# Optimal force bias and importance function in auxiliary-field QMC

## Premises

**Student:** Shifting an integration variable cannot change an integral. How can shifting the auxiliary fields improve a Monte Carlo calculation?

**Lecturer:** It preserves the mean of a walker's weight and changes its variance. We will derive both facts from three premises, in Hartree atomic units.

1. The basis is a finite set of real orthonormal orbitals, and the numbers of up and down electrons are fixed. Every operator is then a finite matrix.
2. The trial state $|T\rangle$ and the walker $|\phi\rangle$ are Slater determinants with separate up and down orbitals, and $\langle T|\phi\rangle\neq0$.
3. Expansions are taken for a small imaginary-time step $\Delta t>0$ at a fixed walker.

We write the Hamiltonian with one-body operators $H_1$ and $v_g$:

$$H=H_1+H_2,\qquad H_2=-\frac12\sum_{g=1}^{G}v_g^2. \tag{1}$$

**Student:** Electrons repel. That minus sign looks like an attraction.

**Lecturer:** The $v_g$ are anti-Hermitian. The Coulomb kernel has a positive Fourier transform, so the integrals $(pq|rt)$ between the orbital products $pq$ and $rt$ form a positive semidefinite matrix. It factorises as $(pq|rt)=\sum_g \mathsf L^g_{pq}\mathsf L^g_{rt}$, with real symmetric $\mathsf L^g$. Define $L_g=\sum_{pq\sigma}\mathsf L^g_{pq}c^\dagger_{p\sigma}c_{q\sigma}$, where $\sigma$ labels spin. Anticommuting the fermion operators gives

$$\frac12\sum_{pqrt,\sigma\sigma'}(pq|rt)\,c^\dagger_{p\sigma}c^\dagger_{r\sigma'}c_{t\sigma'}c_{q\sigma}=\frac12\sum_gL_g^2-\frac12\sum_{pqr,\sigma}(pr|rq)\,c^\dagger_{p\sigma}c_{q\sigma}.$$

The last term goes into $H_1$, and $v_g=iL_g$ gives (1).

## The propagator and its shift

**Lecturer:** Put $\eta=\sqrt{\Delta t}$. Let $\mathbb E$ be the average over real fields $x$ with density $p(x)=(2\pi)^{-G/2}e^{-x\cdot x/2}$. Dot products, such as $x\cdot v=\sum_gx_gv_g$, contain no complex conjugation. Define

$$B(x)=e^{-\Delta tH_1/2}\,e^{\eta\,x\cdot v}\,e^{-\Delta tH_1/2}. \tag{2}$$

By Thouless's theorem, the exponential of a one-body operator maps a determinant to a determinant, so $B(x)$ turns one walker into another.

**Student:** But the $v_g$ need not commute. You cannot do the Gaussian integrals one at a time.

**Lecturer:** I expand instead. Odd moments of $x$ vanish and $\mathbb E[x_gx_h]=\delta_{gh}$, so, with no operators reordered,

$$\mathbb E[B]=1-\Delta t\,H_1+\frac{\Delta t}{2}\sum_gv_g^2+O(\Delta t^2)=e^{-\Delta tH}+O(\Delta t^2). \tag{3}$$

Now replace $x$ by $x-\bar x$ in the integral $\mathbb E[B]$. The vector $\bar x$, called the force bias, may be complex and may depend on the current walker, but is independent of $x$. Expanding the square in the Gaussian gives $p(x-\bar x)=p(x)\,e^{x\cdot\bar x-\bar x\cdot\bar x/2}$, hence

$$\mathbb E[B(x)]=\mathbb E\!\left[e^{x\cdot\bar x-\bar x\cdot\bar x/2}\,B(x-\bar x)\right]. \tag{4}$$

**Student:** A complex shift is more than a change of variable. You have moved the contour.

**Lecturer:** The integrand $pB$ is an entire function of each field, and

$$\|B(x)\|\le\exp\Big(\Delta t\,\|H_1\|+\eta\sum_g|x_g|\,\|v_g\|\Big).$$

In a horizontal strip of finite width, the Gaussian decay beats this exponential growth. The vertical sides of a long rectangle therefore contribute zero in the limit, and Cauchy's theorem, applied to each field in turn, proves (4) for every $\bar x$ and $\Delta t$.

## The importance function

**Student:** The trial state has not appeared yet. Where does the weight come from?

**Lecturer:** From the convention that walkers $\phi_k$ with weights $w_k$ represent the state

$$|\Psi\rangle=\sum_kw_k\frac{|\phi_k\rangle}{\langle T|\phi_k\rangle},$$

so that $\langle T|\Psi\rangle=\sum_kw_k$. Apply (4) to one term, set $|\phi'\rangle=B(x-\bar x)|\phi\rangle$, and multiply and divide by $\langle T|\phi'\rangle$:

$$\mathbb E[B]\,\frac{|\phi\rangle}{\langle T|\phi\rangle}=\mathbb E\!\left[I\,\frac{|\phi'\rangle}{\langle T|\phi'\rangle}\right],$$

$$\boxed{I(x,\bar x,\phi)=\frac{\langle T|B(x-\bar x)|\phi\rangle}{\langle T|\phi\rangle}\;e^{x\cdot\bar x-\bar x\cdot\bar x/2}.} \tag{5}$$

One step consists of drawing $x$ from $p$, replacing $\phi$ by $\phi'$, and multiplying the weight by the importance function $I$. This adds no error to that already in (3).

**Student:** Unless the new overlap vanishes and you divide by zero.

**Lecturer:** That overlap is entire in $x$. At $x=\bar x$ it equals $\langle T|e^{-\Delta tH_1}|\phi\rangle$, which is nonzero for small $\Delta t$ by premise 2. Its real zeros thus have probability zero.

Define the mixed average $\langle A\rangle=\langle T|A|\phi\rangle/\langle T|\phi\rangle$ and the local energy $E_L=\langle H\rangle$. Equations (3) to (5) give

$$\mathbb E[I]=\langle\mathbb E[B]\rangle=1-\Delta t\,E_L+O(\Delta t^2), \tag{6}$$

whatever the shift.

## Choosing the shift

**Student:** If every shift gives the same mean, what does “optimal” mean?

**Lecturer:** That it minimises the leading term in $\Delta t$ of the variance

$$\operatorname{Var}I=\mathbb E\big[\,|I-\mathbb E[I]|^2\big],$$

which counts fluctuations of both modulus and phase. A shift that stayed finite as $\Delta t\to0$ would leave $I\to e^{x\cdot\bar x-\bar x\cdot\bar x/2}$. A Gaussian integral gives the variance of this limit as $\exp(\sum_g|\bar x_g|^2)-1$, so the shift must tend to zero. To compete with the term of order $\eta$ in $B$, we put $\bar x=\eta b$.

Introduce

$$m_g=\langle v_g\rangle,\qquad C_{gh}=\tfrac12\langle v_gv_h+v_hv_g\rangle-m_gm_h,$$

and call the overlap ratio $R(y)=\langle B(y)\rangle$. Expanding (2) gives

$$R(y)=1+\eta\,y\cdot m+\eta^2\left[\tfrac12\langle(y\cdot v)^2\rangle-\langle H_1\rangle\right]+O(\eta^3).$$

With $\ln(1+u)=u-u^2/2+O(u^3)$, this becomes

$$\ln R(y)=\eta\,y\cdot m+\eta^2\left[\tfrac12\,y\cdot Cy-\langle H_1\rangle\right]+O(\eta^3). \tag{7}$$

Insert $y=x-\eta b$ and add the exponent in (5), which is $\eta\,x\cdot b-\eta^2\,b\cdot b/2$:

$$\ln I=\eta\,x\cdot(m+b)+\eta^2\left[\tfrac12\,x\cdot Cx-\langle H_1\rangle-b\cdot m-\tfrac12\,b\cdot b\right]+O(\eta^3). \tag{8}$$

**Student:** That holds at fixed $x$, but $x$ is unbounded. May you average it?

**Lecturer:** I average the expansion of $I$ itself. Its derivatives with respect to $\eta$ are bounded by polynomials in $|x|$ times an exponential of a multiple of $|x|$, so the Taylor remainders are integrable against $p$. Moreover, $I$ is unchanged when $\eta$ and $x$ both change sign, so its averages are even in $\eta$. From $I-\mathbb E[I]=\eta\,x\cdot(m+b)+O(\eta^2)$ we obtain

$$\operatorname{Var}I=\Delta t\sum_g|m_g+b_g|^2+O(\Delta t^2). \tag{9}$$

The sum is nonnegative and vanishes if and only if $b=-m$. The optimal force bias is therefore

$$\boxed{\bar x_g=-\sqrt{\Delta t}\;\frac{\langle T|v_g|\phi\rangle}{\langle T|\phi\rangle}.} \tag{10}$$

By (8), it removes the term of order $\sqrt{\Delta t}$ for each value of $x$.

**Student:** It also requires a many-electron matrix element at every step.

**Lecturer:** That reduces to orbital matrices. Let the columns of $\mathsf T_\sigma$ and $\Phi_\sigma$ hold the occupied orbitals of the trial and the walker. Then $\langle T|e^{\theta v_g}|\phi\rangle=\prod_\sigma\det(\mathsf T_\sigma^\dagger e^{i\theta\mathsf L^g}\Phi_\sigma)$. Its logarithmic derivative at $\theta=0$ is, by Jacobi's formula,

$$m_g=i\sum_\sigma\operatorname{tr}\!\left[(\mathsf T_\sigma^\dagger\Phi_\sigma)^{-1}\,\mathsf T_\sigma^\dagger\mathsf L^g\Phi_\sigma\right]. \tag{11}$$

For a high-spin restricted open-shell Hartree–Fock (ROHF) trial, $\mathsf T_\downarrow$ holds the closed-shell orbitals, and $\mathsf T_\uparrow$ holds those same orbitals together with the open-shell ones.

## What remains

**Student:** With the noise cancelled, (6) suggests that $I$ is simply $e^{-\Delta tE_L}$.

**Lecturer:** Look at the next order. At $b=-m$ the bracket in (8) is $\tfrac12x\cdot Cx-\langle H_1\rangle+\tfrac12m\cdot m$. Equation (1) and the definition of $C$ give

$$E_L=\langle H_1\rangle-\tfrac12\,(m\cdot m+\operatorname{tr}C).$$

Eliminating $\langle H_1\rangle$, we find

$$I=\exp\!\left[-\Delta t\,E_L+\frac{\Delta t}{2}\,(x\cdot Cx-\operatorname{tr}C)+O(\Delta t^{3/2})\right]. \tag{12}$$

The second term has zero mean, but is of the same order as the first. Wick's theorem for Gaussian variables gives

$$\mathbb E[(x_gx_h-\delta_{gh})(x_kx_l-\delta_{kl})]=\delta_{gk}\delta_{hl}+\delta_{gl}\delta_{hk},$$

and since $C$ is symmetric,

$$\operatorname{Var}I=\frac{\Delta t^2}{2}\sum_{gh}|C_{gh}|^2+O(\Delta t^3). \tag{13}$$

**Student:** Then I would refine the shift and cancel that too.

**Lecturer:** Adding $\Delta t\,c$ to $\bar x$, with a constant vector $c$, adds $\Delta t\,x\cdot c$ to $I$ at this order. That term is odd in $x$ and thus uncorrelated with the even term in (12). It raises the variance by $\Delta t^2\sum_g|c_g|^2$, so the best choice is $c=0$.

**Student:** Have we at least got rid of the complex phases?

**Lecturer:** No. Both $E_L$ and $C$ can be complex, so the weight can still acquire a phase of order $\Delta t$. By (7), the phase of the overlap $\langle T|\phi\rangle$ still changes by $\eta\,x\cdot\operatorname{Im}m$ at leading order; the Gaussian factor in (5) cancels that change in the weight. Also, $m$, $C$ and $E_L$ contain the overlap in their denominators and can diverge as it approaches zero. This is why premise 3 holds the walker fixed.

## A model chromium atom

**Student:** Show me the reduction without expanding in $\Delta t$.

**Lecturer:** Take Cr in the high-spin configuration $3d^54s^1$, with frozen closed shells and six up-spin electrons, so that $S=3$. Our model has six channels $a$, five of type $d$ and one of type $s$. Each holds one electron in two radial orbitals: the first is occupied in $T$ and the second is virtual. We keep one auxiliary field and assume these blocks for $L$ and $H_1$ in each channel:

$$\mathsf L_a=\begin{pmatrix}\lambda&\beta_a\\ \beta_a&\lambda\end{pmatrix},\qquad \mathsf h_a=\begin{pmatrix}0&-6\lambda\beta_a\\ -6\lambda\beta_a&\epsilon_a\end{pmatrix}.$$

The assumed parameters are $\lambda$ = 0.5, $\beta_d$ = 0.15 and $\beta_s$ = 0.1 in units of $E_h^{1/2}$, and $\epsilon_d$ = 0.8 and $\epsilon_s$ = 0.3 in hartrees, $E_h$. All the numbers that follow belong to this model.

**Student:** Why is $T$ an ROHF state of that Hamiltonian?

**Lecturer:** Let $X_a$ exchange the two orbitals of channel $a$, let $n_a$ count its virtual occupation, and put $K=\sum_a\beta_aX_a$. Then $L=6\lambda+K$ and $H_1=\sum_a\epsilon_an_a-6\lambda K$, so

$$H=H_1+\tfrac12L^2=18\lambda^2+\sum_a\epsilon_an_a+\tfrac12K^2.$$

Because $X_a^2=1$, the operator $K^2$ consists of a constant and double exchanges. No single excitation couples to $T$, which is Brillouin's condition for a stationary ROHF energy.

Give the walker the orbital $(1,z_a)^{\mathsf T}$ in each channel, with the assumed values $z_d$ = 0.1 + 0.2 $i$ and $z_s$ = 0.2 + 0.1 $i$. Then $\langle T|\phi\rangle=1$, $\langle X_a\rangle=z_a$ and $\langle n_a\rangle=0$, and mixed averages factorise between channels. With $\kappa=5\beta_dz_d+\beta_sz_s$,

$$m=i(6\lambda+\kappa),\qquad C=-5\beta_d^2(1-z_d^2)-\beta_s^2(1-z_s^2),\qquad E_L=18\lambda^2+\tfrac12(\kappa^2-C).$$

Their values are

- $m$ = (−0.160 + 3.095 $i$) $E_h^{1/2}$,
- $C$ = (−0.126 + 0.00490 $i$) $E_h$,
- $E_L$ = (4.554 + 0.0127 $i$) $E_h$.

For the unexpanded weight, write $\mathsf X$ for the two-by-two exchange matrix and use $e^{i\theta\mathsf X}=\cos\theta+i\mathsf X\sin\theta$ in (2):

$$R(y)=e^{6i\eta\lambda y}\prod_{a=1}^{6}\left[P_a\cos(\eta\beta_ay)+iQ_a\sin(\eta\beta_ay)\right], \tag{14}$$

$$P_a=(1,0)\,e^{-\Delta t\,\mathsf h_a}\begin{pmatrix}1\\ z_a\end{pmatrix},\qquad Q_a=(1,0)\,e^{-\Delta t\,\mathsf h_a/2}\,\mathsf X\,e^{-\Delta t\,\mathsf h_a/2}\begin{pmatrix}1\\ z_a\end{pmatrix}.$$

**Student:** The term $6i\lambda$ in $m$ is a constant. The fixed choice $b=-\langle T|v|T\rangle=-6i\lambda$ would remove it without looking at the walker.

**Lecturer:** That leaves $m+b=i\kappa$, so we compare three shifts. For each, insert (14) into (5) and integrate numerically over $x$ to obtain the relative spread $\rho=\sqrt{\operatorname{Var}I}/|\mathbb E[I]|$. The leading terms come from (9) and (13).

| Shift $\bar x$ | Leading form of $\rho$ | $\Delta t$ in $E_h^{-1}$ | Leading value | Integrated $\rho$ |
|---|---|---|---|---|
| $0$ | $\eta\lvert m\rvert$ | 0.004 | 0.196 | 0.198 |
| $0$ | $\eta\lvert m\rvert$ | 0.001 | 0.0980 | 0.0982 |
| $-6i\eta\lambda$ | $\eta\lvert\kappa\rvert$ | 0.004 | 0.0118 | 0.0118 |
| $-6i\eta\lambda$ | $\eta\lvert\kappa\rvert$ | 0.001 | 0.00588 | 0.00588 |
| $-\eta m$ | $\Delta t\lvert C\rvert/\sqrt2$ | 0.004 | 3.55 × 10⁻⁴ | 3.56 × 10⁻⁴ |
| $-\eta m$ | $\Delta t\lvert C\rvert/\sqrt2$ | 0.001 | 8.89 × 10⁻⁵ | 8.89 × 10⁻⁵ |

The last two columns agree within 2 percent. Dividing the time step by four halves the spread for the zero shift and for your fixed shift, and quarters it for the optimal one, again within 2 percent. At the smaller step, the force bias (10) gives the same mean weight as the other two choices, with a spread smaller by a factor of 1110 than with no shift and by a factor of 66.2 than with the fixed shift.

How does the gain from the force bias depend on the time step? The plot shows the three leading forms of $\rho$ against $\Delta t$ on logarithmic axes, for the same walker and model parameters, with the six integrated values of the table as points. The lines for the zero and the fixed shift are parallel, with slope $1/2$, while the line for the optimal shift has slope $1$, so its advantage over both grows as $\Delta t^{-1/2}$ when the step shrinks.

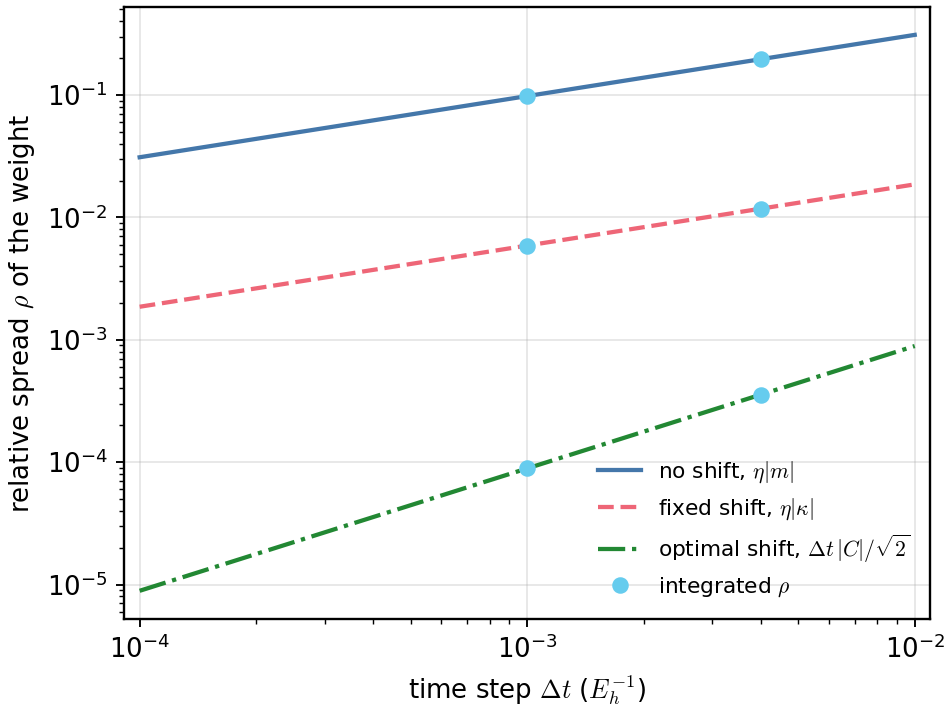

